# Office hours: which neighbours carry the exchange?

**Student:** I have readings for a ferromagnet set up like bcc Cu(NH₄)₂Br₄·2H₂O, and I want its exchange constant.

**Lecturer:** State the premises and the readings first. These were made for the exercise and rounded as data are.

**Student:** The copper moments are treated as spins 1/2 on a body-centred cubic lattice. The signal $y$ is proportional to the zero-field susceptibility $\chi$, already corrected to the internal field.

| Reading | Value | Standard error |
|---|---|---|
| Curie temperature $T_c$ | 1.80 K | 0.01 K |
| signal $y_1$ at $T_1=$ 3.60 K | 2.77 | 0.01 |
| $A=\lim_{T\to\infty} yT$ | 4.15 K | 0.02 K |

The errors are independent, and $T_1$ is taken as free of error.

**Lecturer:** And the unknowns?

**Student:** Just $J$. The lattice is bcc, so isn't $z=8$?

**Lecturer:** A bcc site has 8 nearest and 6 second neighbours. Exchange through the first shell alone gives $z=8$, through the second alone $z=6$, and equal exchange through both gives $z=14$. Let the data choose among these three. The unknowns are $J$ and $z$.

## The model

**Student:** Then I need a theory that contains both.

**Lecturer:** Take the constant-coupling approximation of Kasteleijn and van Kranendonk, with exchange energy $-2J\,\mathbf S_i\cdot\mathbf S_j$ per bond and $J>0$. Let $b$ be the applied field times the moment factor $g\mu_B$, and let each neighbour left out of the description act as a field $h$. Both are energies. One spin has lost $z$ neighbours, and each member of a pair has lost $z-1$:

$$H_1=-(b+zh)S^z,$$
$$H_2=-2J\,\mathbf S_1\cdot\mathbf S_2-[b+(z-1)h](S_1^z+S_2^z).$$

**Student:** You have put in $h$ by hand. What fixes it?

**Lecturer:** Consistency: both density matrices must give the same $\langle S^z\rangle$. The pair has a triplet at $-J/2$ and a singlet at $3J/2$. With $x=e^{-2J/k_BT}$ and $w=[b+(z-1)h]/k_BT$, the condition reads

$$\tfrac12\tanh\frac{b+zh}{2k_BT}=\frac{\sinh w}{1+x+2\cosh w}.$$

**Student:** Where is the Curie temperature in that?

**Lecturer:** Set $b=0$ and $u=h/k_BT$. Multiplying out and using the addition theorem for $\sinh$ gives

$$(1+x)\sinh\frac{zu}{2}=2\sinh\left[\left(\frac z2-1\right)u\right].$$

Order means a solution with $u>0$. For $z>2$, the ratio $2\sinh[(z/2-1)u]/\sinh(zu/2)$ falls steadily from $2(z-2)/z$ at $u=0$ to zero, because $v\coth v$ increases with $v>0$. A solution therefore needs $1+x<2(z-2)/z$, that is, $x<(z-4)/z$. For $z>4$ the limiting case is

$$k_BT_c=\frac{2J}{\ln[z/(z-4)]}.$$

**Student:** And at $z=4$? The logarithm blows up, but that could be a fault of the formula.

**Lecturer:** Go back to the condition. For $z\le4$ it would need $x<(z-4)/z\le0$ if $z>2$, while $x$ is positive at every $T>0$. For $z\le2$ the right-hand side of the condition is not positive, and the left-hand side is. So the approximation has no order at any positive temperature for $z\le4$.

## From readings to parameters

**Student:** One $T_c$ cannot give two unknowns.

**Lecturer:** So use the susceptibility above $T_c$. For small $b$ and $h$ the consistency condition becomes

$$\frac{b+zh}{4}=\frac{b+(z-1)h}{3+x}.$$

Solve for $h$ and put it back:

$$\langle S^z\rangle=\frac{b}{k_BT}\,\frac{1}{4-z(1-x)}.$$

As $T\to\infty$, $x\to1$ and the last factor tends to $1/4$. The ratio of the limiting $\chi T$ to its value at $T_1$ is therefore

$$q\equiv\frac{A}{y_1T_1}=1-\frac z4\left(1-e^{-2J/k_BT_1}\right).$$

The calibration of the signal and the value of $g$ cancel.

**Student:** I get $q=$ 0.4162. Its relative error is the root of the summed squares of those of $A$ and $y_1$, so $\delta q=$ 0.0025. But now I have two transcendental equations.

**Lecturer:** Look at your temperatures: $T_1=2T_c$. Write $\kappa=2J/k_BT_1$ and $s=e^{-\kappa}$. What does the Curie condition become?

**Student:** At $T_c$ the exponential is $s^2$, so $z/4=1/(1-s^2)$. Then

$$q=1-\frac{1-s}{1-s^2}=\frac{s}{1+s}.$$

It inverts by hand!

**Lecturer:** Finish it.

**Student:** $s=q/(1-q)$, and so

$$z=\frac{4(1-q)^2}{1-2q},\qquad J=\frac{k_BT_1}{2}\ln\frac{1-q}{q}.$$

The readings give $z=$ 8.13 and $J/k_B=$ 0.609 K. But a count of neighbours must be a whole number. Doesn't this refute the model?

**Lecturer:** Not before you know the error of $z$.

## How the errors carry through

**Student:** I would differentiate $z(q)$ and multiply by $\delta q$.

**Lecturer:** That leaves out an error. You used $T_1/T_c=2$, and $T_c$ is uncertain. Keep $t=T_1/T_c$ free:

$$1-q=\frac{1-e^{-\kappa}}{1-e^{-\kappa t}},\qquad z=\frac{4}{1-e^{-\kappa t}}.$$

Take the logarithmic differential of the first equation at $t=2$, with $dt=-2\,dT_c/T_c$:

$$-\frac{dq}{1-q}=\left[\frac{s}{1-s}-\frac{2s^2}{1-s^2}\right]d\kappa+\frac{2\kappa s^2}{1-s^2}\frac{dT_c}{T_c}.$$

The bracket equals $s/(1+s)=q$. Since $T_1$ is fixed, $dJ/J=d\kappa/\kappa$, and

$$\frac{dJ}{J}=-\frac{dq}{\kappa q(1-q)}-\frac{2q}{1-2q}\frac{dT_c}{T_c}.$$

Putting $d\kappa$ and $dt$ into the differential of $z$ gives

$$\frac{dz}{z}=\frac{2q}{(1-q)(1-2q)}\,dq+2\kappa\left(\frac{q}{1-2q}\right)^2\frac{dT_c}{T_c}.$$

**Student:** The sign in $dJ$ must be wrong. A higher $T_c$ should mean a larger $J$.

**Lecturer:** At fixed $z$, yes, because then $J\propto T_c$. Here $q$ is held fixed and $z$ floats. A higher $T_c$ raises the inferred $z$, and the exchange per bond comes out smaller.

**Student:** Then for $z$ the susceptibility readings contribute 0.17 and the Curie temperature 0.19. Added in quadrature, $z=$ 8.13 ± 0.26. For the exchange I get $J/k_B=$ 0.609 ± 0.025 K.

**Lecturer:** So 8 lies within one standard error. The whole-number objection is met.

## Testing the candidates

**Student:** You linearised around the fitted value. The other candidates, 6 and 14, are far from it. Why trust a slope there?

**Lecturer:** Don't. Predict $q$ for each candidate and compare it with the reading. The Curie condition gives $s_z=\sqrt{1-4/z}$, hence $q_z=s_z/(1+s_z)$.

**Student:** The prediction uses $T_c$, so it has an error too.

**Lecturer:** At fixed $z$ the product $\kappa t$ is fixed, so $d\kappa=\kappa\,dT_c/T_c$. With $z/4=1/(1-s_z^2)$ and $\kappa=-\ln s_z$, this gives

$$dq_z=\frac{s_z\ln s_z}{1-s_z^2}\,\frac{dT_c}{T_c}.$$

Add this in quadrature to $\delta q$ to get the error of the difference $q-q_z$.

**Student:** Before I do, how do you know that the coupling is Heisenberg exchange? It could be Ising.

**Lecturer:** Test that as well. Give each bond the energy $-J\sigma_i\sigma_j$ with $\sigma=\pm1$, let the fields couple to $\sigma$, and keep $x=e^{-2J/k_BT}$. The consistency condition for small fields is now

$$b+zh=\frac{2[b+(z-1)h]}{1+x}.$$

Eliminating $h$ gives

$$\langle\sigma\rangle=\frac{b}{k_BT}\,\frac{2}{2-z(1-x)}.$$

For $z>2$ this diverges at

$$k_BT_c=\frac{2J}{\ln[z/(z-2)]},$$

which is the Bethe result.

**Student:** So $z/4$ has turned into $z/2$, and nothing else in $q$ has changed?

**Lecturer:** Yes. These readings alone cannot tell a Heisenberg magnet with $z$ neighbours from an Ising magnet with $z/2$. Read as Ising, they give $z=$ 4.07.

**Student:** Then I am stuck. Both fit.

**Lecturer:** Use the lattice. Which of your shells has four members?

**Student:** None. The smallest Ising candidate is $z=6$, with $s_z=\sqrt{1-2/z}$. Here is the comparison:

| Candidate | Predicted $q_z$ | $(q-q_z)$ / standard error |
|---|---|---|
| Heisenberg, $z=6$ | 0.3660 | 14 |
| Heisenberg, $z=8$ | 0.4142 | 0.53 |
| Heisenberg, $z=14$ | 0.4580 | −11 |
| Ising, $z=6$ | 0.4495 | −8.9 |

Three rows miss by more than five standard errors. Do I need rows for Ising with 8 and 14?

**Lecturer:** Their predictions lie still higher, because $q_z$ grows with $z$, and $z=6$ is already too high. Among the candidates, the readings select Heisenberg exchange through the nearest-neighbour shell.

Comparing each candidate's predicted $q_z$ with the reading can also be done by eye: here $q_z$ is drawn against $z$ for both couplings, with $T_c=$ 1.80 K and $T_1=$ 3.60 K held fixed and the candidates $z=6$, 8 and 14 marked. The horizontal line is the measured $q=$ 0.4162, and of the six marked predictions the one for Heisenberg exchange with $z=8$ lies closest to it.

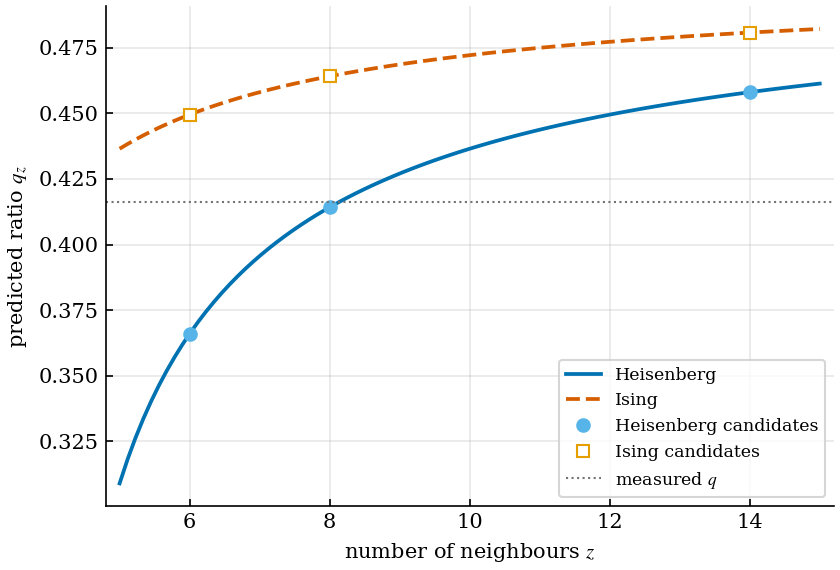

## The final exchange constant

**Student:** So I report $z=8$ with the $J$ I fitted before?

**Lecturer:** That $J$ belongs to a fractional $z$. Once $z=8$ is accepted, return to the Curie condition:

$$J=\frac{k_BT_c}{2}\ln\frac{8}{8-4}=\frac{k_BT_c}{2}\ln2,\qquad \frac{\delta J}{J}=\frac{\delta T_c}{T_c}.$$

**Student:** That gives $J/k_B=$ 0.624 ± 0.0035 K, or $J=$ 0.0538 meV. The error is less than a fifth of the earlier one, and I took no new data. That looks like cheating.

**Lecturer:** The new information is that $z$ must be one of three whole numbers. With $z$ free, an error in $q$ could be absorbed by shifting $z$ and $J$ in opposite directions, as the signs of your two differentials show. Fixing $z$ removes that freedom.

**Student:** And the susceptibility reading no longer enters $J$?

**Lecturer:** It enters through the choice of $z$. The quoted error is conditional on that choice, on equal bonds within the chosen set, and on the constant-coupling approximation. Under those premises your answer is $z=8$ and $J/k_B=$ 0.624 K.